\section*{Why do Ti--O bonds shrink halfway through an interpolated tilt reversal?}

I am preparing a reaction path for octahedral tilt reversal in CaTiO$_3$, as a model of a capacitor dielectric. The in-plane Ti--O bonds have the same length in both end structures. In the middle image of my linear interpolation they are shorter. Where does the shortening come from, and do methods that interpolate pair distances (LST, IDPP) remove it?

\section*{Answer}

Averaging the positions of a rotated bond puts its end on the chord of the rotation, not on the arc. Interpolated distances remove the shortening when a rigid group turns freely. In a connected crystal they can conflict with each other, and the tilt reversal is such a case. The six problems below derive this.

Conventions: $R$ and $P$ are the end structures, and $f$ runs from 0 at $R$ to 1 at $P$. Atoms keep their labels, and each pair uses the same periodic image at both ends. All pair lengths at the ends are nonzero.

\subsection*{Problem 1. The length of an interpolated pair vector}

A pair has the vectors $\mathbf r_R$ and $\mathbf r_P$, with lengths $d_R$ and $d_P$. Find its length $d(f)$ when all Cartesian coordinates are interpolated linearly.

\textbf{Solution.} Differences of linearly interpolated positions are themselves linear in $f$, so $\mathbf r(f)=(1-f)\mathbf r_R+f\mathbf r_P$. Squaring gives
\begin{equation}
d(f)^2=(1-f)^2d_R^2+f^2d_P^2+2f(1-f)\,\mathbf r_R\cdot\mathbf r_P .
\end{equation}
The scalar product follows from $|\mathbf r_P-\mathbf r_R|^2=d_R^2+d_P^2-2\,\mathbf r_R\cdot\mathbf r_P$. Inserting it, and using $(1-f)^2+f(1-f)=1-f$ and $f^2+f(1-f)=f$, we get
\begin{equation}
d(f)^2=(1-f)d_R^2+f d_P^2-f(1-f)\,|\mathbf r_P-\mathbf r_R|^2 .
\end{equation}
The last term is negative between the ends whenever the pair vector changes.

\subsection*{Problem 2. A bond that rotates}

Let the bond keep its length $d$ and turn by an angle $\theta$ with $0\le\theta\le\pi$. How short does it become?

\textbf{Solution.} The chord between the two directions has length $|\mathbf r_P-\mathbf r_R|=2d\sin(\theta/2)$. With $d_R=d_P=d$, Problem 1 gives
\begin{equation}
d(f)=d\sqrt{1-4f(1-f)\sin^2(\theta/2)} .
\end{equation}
The product $f(1-f)$ is largest at $f=1/2$, so the bond is shortest there:
\begin{equation}
d(1/2)=d\cos(\theta/2).
\end{equation}
For small angles the relative shortening $1-\cos(\theta/2)$ tends to $\theta^2/8$. In this limit, doubling the angle makes the shortening four times as large.

\subsection*{Problem 3. Interpolating distances instead}

Replace the Cartesian length by the target
\begin{equation}
\tau(f)=(1-f)d_R+f d_P .
\end{equation}
Compare $\tau(f)$ with $d(f)$. Can the targets of all pairs be met together?

\textbf{Solution.} Expanding the square of the target gives $\tau^2=(1-f)d_R^2+fd_P^2-f(1-f)(d_P-d_R)^2$. Subtracting the result of Problem 1,
\begin{equation}
\tau(f)^2-d(f)^2=f(1-f)\left[\,|\mathbf r_P-\mathbf r_R|^2-(d_P-d_R)^2\right]\ge 0 .
\end{equation}
The sign follows from the triangle inequality $|d_P-d_R|\le|\mathbf r_P-\mathbf r_R|$. Between the ends, equality requires $\mathbf r_R$ and $\mathbf r_P$ to point in the same direction. The Cartesian length of any pair that turns is therefore below its target.

If a group of atoms rotates rigidly, all its targets are constant. The group of structure $R$, turned by $f\theta$ about the rotation axis, meets every one of them. For an isolated rigid octahedron the cure is thus complete. The distances leave the orientation open, and the choice $f\theta$ fixes it.

For general motion, count the conditions. A non-collinear set of $N$ atoms has $3N-6$ internal coordinates but $N(N-1)/2$ distances. The excess is
\begin{equation}
\frac{N(N-1)}{2}-(3N-6)=\frac{(N-3)(N-4)}{2},
\end{equation}
which is positive from $N=5$ on. Distances in three dimensions must then obey extra relations, and these relations are not linear in the distances. A linear mixture of two valid distance sets can violate them. Problem 5 proves that this happens in the tilt reversal.

\subsection*{Problem 4. The least-squares fit and its weight}

Since the targets can conflict, they are fitted. For the current distances $d_{ij}$, define
\begin{equation}
S_{\mathrm L}=\sum_{i<j}\frac{(d_{ij}-\tau_{ij})^2}{\tau_{ij}^4},\qquad
S_{\mathrm I}=\sum_{i<j}\frac{(d_{ij}-\tau_{ij})^2}{d_{ij}^4}.
\end{equation}
$S_{\mathrm L}$ is the distance part of the linear synchronous transit (LST) objective. $S_{\mathrm I}$ is the image dependent pair potential (IDPP), which serves as the energy surface for a band of images. What does the weight do, and which way does $S_{\mathrm I}$ push a pair?

\textbf{Solution.} The conflict between targets is the reason for a fit. The weight decides which pairs give way. For equal misfits in $S_{\mathrm L}$, a pair with twice the target length counts $1/16$ as much, so short pairs are held more tightly.

For one pair in $S_{\mathrm I}$, differentiation gives
\begin{equation}
\frac{\partial}{\partial d}\,\frac{(d-\tau)^2}{d^4}=\frac{2(d-\tau)(2\tau-d)}{d^5}.
\end{equation}
Descent lengthens the pair for $d<\tau$ and shortens it for $\tau<d<2\tau$. Beyond $2\tau$ the slope is negative, and descent drives the pair further apart.

\subsection*{Problem 5. Tilt reversal in a fixed cell}

Take a model of CaTiO$_3$ with one tilt axis, $z$. Ti and Ca stay on ideal cubic sites, and neighbouring octahedra in the $xy$ plane tilt in opposite senses. The in-plane Ti--O length is $d=$ 1.95 \AA{} (assumed) and the tilt angle is $\varphi=$ 10$^\circ$ (assumed). The tilt changes from $+\varphi$ to $-\varphi$.

Consider one bridging O and its neighbours: two Ti at $(\pm c,0,0)$ and four Ca at $(0,\pm c,\pm c)$. The O moves from $(0,u,0)$ to $(0,-u,0)$, with $c=d\cos\varphi$ and $u=d\sin\varphi$. Find the Ti--O length at $f=1/2$ from Cartesian interpolation and from the $S_{\mathrm L}$ fit of these seven atoms, with Ti and Ca fixed.

\textbf{Solution.} \emph{Cartesian interpolation.} Each bond turns by $\theta=2\varphi$, so Problem 2 gives
\begin{equation}
d(1/2)=d\cos\varphi=c .
\end{equation}
This is 1.920 \AA, a shortening of 1.52 \%. The O sits at the centre of the Ti--Ti line.

\emph{Targets.} Both Ti--O targets are $d$. Each Ca--O distance changes between $r_-$ and $r_+$, where $r_\pm=\sqrt{(c\pm u)^2+c^2}$. At $f=1/2$ all four Ca--O targets therefore equal
\begin{equation}
\tau=\frac{r_-+r_+}{2}.
\end{equation}

\emph{Conflict.} The distances among Ti and Ca are the same at both ends, so their targets fix the shape of this frame. Equal distances to the four Ca put O on the $x$ axis, and equal distances to the two Ti put it at the centre. There the Ti--O length is $c$, but its target is $d>c$. The targets cannot all be met.

\emph{Fit.} At $f=1/2$, $S_{\mathrm L}$ is unchanged by reversing the sign of $x$, $y$ or $z$ of the O atom. Its gradient at the centre is therefore zero and its second-derivative matrix is diagonal. Differentiating the six O distances twice gives
\begin{equation}
S_{xx}=\frac{4}{d^4}-\frac{8}{\tau^4}\left(\frac{\tau}{\sqrt2\,c}-1\right),
\end{equation}
\begin{equation}
S_{yy}=S_{zz}=\frac{4}{\tau^4}\left(2-\frac{\tau}{\sqrt2\,c}\right)-\frac{4}{d^4}\left(\frac dc-1\right).
\end{equation}
The Ti terms in $S_{yy}$ push O off the axis, and the Ca terms hold it there. For the assumed geometry $c^4S_{xx}=$ 3.75 and $c^4S_{yy}=$ 0.923. Both are positive, so the centre is a local minimum. A descent that starts from the Cartesian midpoint stays there, and the Ti--O length remains 1.920 \AA.

Could O keep both bonds at length $d$ in this frame? It would have to lie on a circle of radius $u$ around the Ti--Ti line, and a continuous path between the ends would follow that circle out of the tilt plane. At its point $(0,0,u)$, $S_{\mathrm L}$ is 32 times its value at the centre, because two Ca--O pairs are then too short and two too long.

\subsection*{Problem 6. Letting the cell breathe}

Now let the seven-atom frame scale uniformly at $f=1/2$, with O at its centre, so that $c$ is replaced by a free length $q$. Which $q$ minimises $S_{\mathrm L}$ over all pairs, and how much of the lost bond length returns?

\textbf{Solution.} Every distance is now $gq$, with a fixed number $g$ for each kind of pair:
\begin{itemize}
\item 2 Ti--O pairs with $g=1$ and target $d$;
\item 4 Ca--O pairs with $g=\sqrt2$ and target $\tau$;
\item 1 Ti--Ti and 4 Ca--Ca pairs with $g=2$ and target $2c$;
\item 2 Ca--Ca pairs with $g=2\sqrt2$ and target $2\sqrt2\,c$;
\item 8 Ti--Ca pairs with $g=\sqrt3$ and target $\sqrt3\,c$.
\end{itemize}
A frame pair contributes $(q-c)^2/(g^2c^4)$. The sum of $1/g^2$ over the frame pairs is $K=5/4+1/4+8/3=25/6$, so
\begin{equation}
S_{\mathrm L}(q)=\frac{2(q-d)^2}{d^4}+\frac{4(\sqrt2\,q-\tau)^2}{\tau^4}+\frac{K(q-c)^2}{c^4}.
\end{equation}
This is quadratic in $q$ with a positive leading coefficient. Setting its derivative to zero gives the minimum
\begin{equation}
q^*=\frac{2/d^3+4\sqrt2/\tau^3+K/c^3}{2/d^4+8/\tau^4+K/c^4}.
\end{equation}
The result is a weighted mean of $d$, $\tau/\sqrt2$ and $c$, with weights $2/d^4$, $8/\tau^4$ and $K/c^4$. Problem 3 gives $\tau>\sqrt2\,c$, and the assumed geometry has $\tau/\sqrt2<d$. Hence $c<q^*<d$, and the bond recovers in part.

\begin{center}
\begin{tabular}{lc}
Structure at $f=1/2$ & Ti--O length (\AA)\\
\hline
Target & 1.95\\
Cartesian interpolation & 1.920\\
$S_{\mathrm L}$ fit, fixed frame & 1.920\\
$S_{\mathrm L}$ fit, uniformly scaled frame & 1.929
\end{tabular}
\end{center}

Scaling restores the fraction $(q^*-c)/(d-c)$, which is 30 \% of the lost length in this model. The Ti--O targets ask for a larger cell, while the unchanged Ti--Ti, Ca--Ca and Ti--Ca targets ask for the old one.

The plot below shows the Ti--O length at $f=1/2$ against the tilt angle $\varphi$, with $d$ held at 1.95 \AA. The shortening grows faster than linearly with the tilt, and scaling the frame recovers only part of it at every nonzero angle shown.

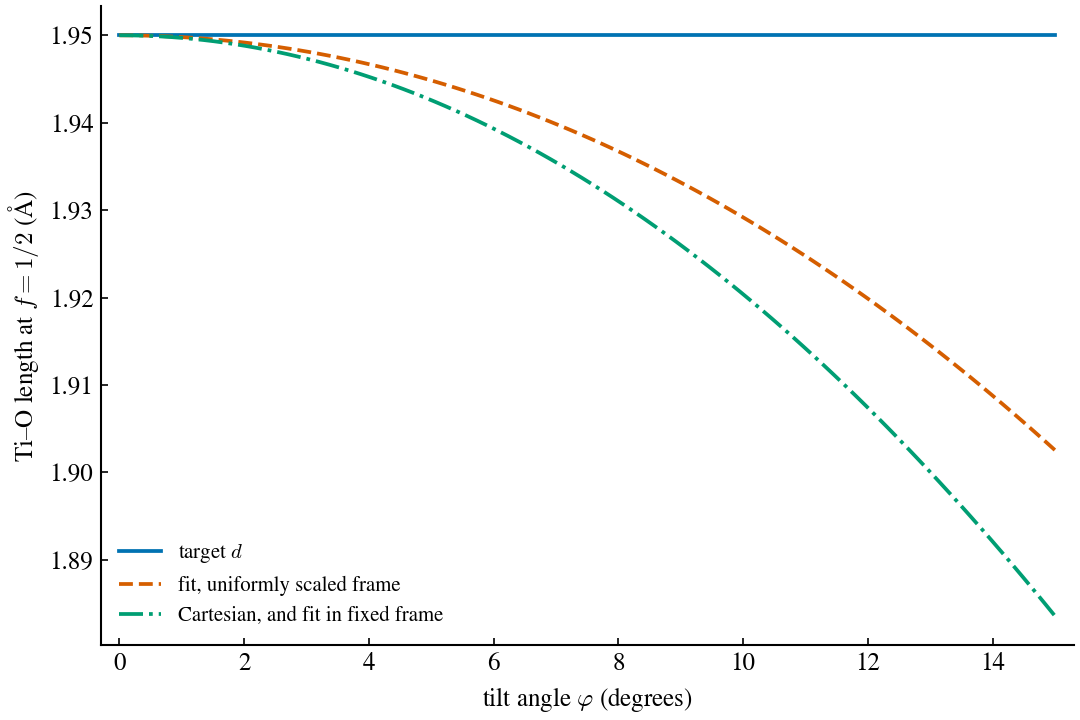

So the shortening in your middle image is the factor $\cos\varphi$ from averaging a bond that turns by $2\varphi$. For this seven-atom model, the LST distance fit started from that image leaves the bond unchanged in a fixed cell and lengthens it in part when the cell may scale.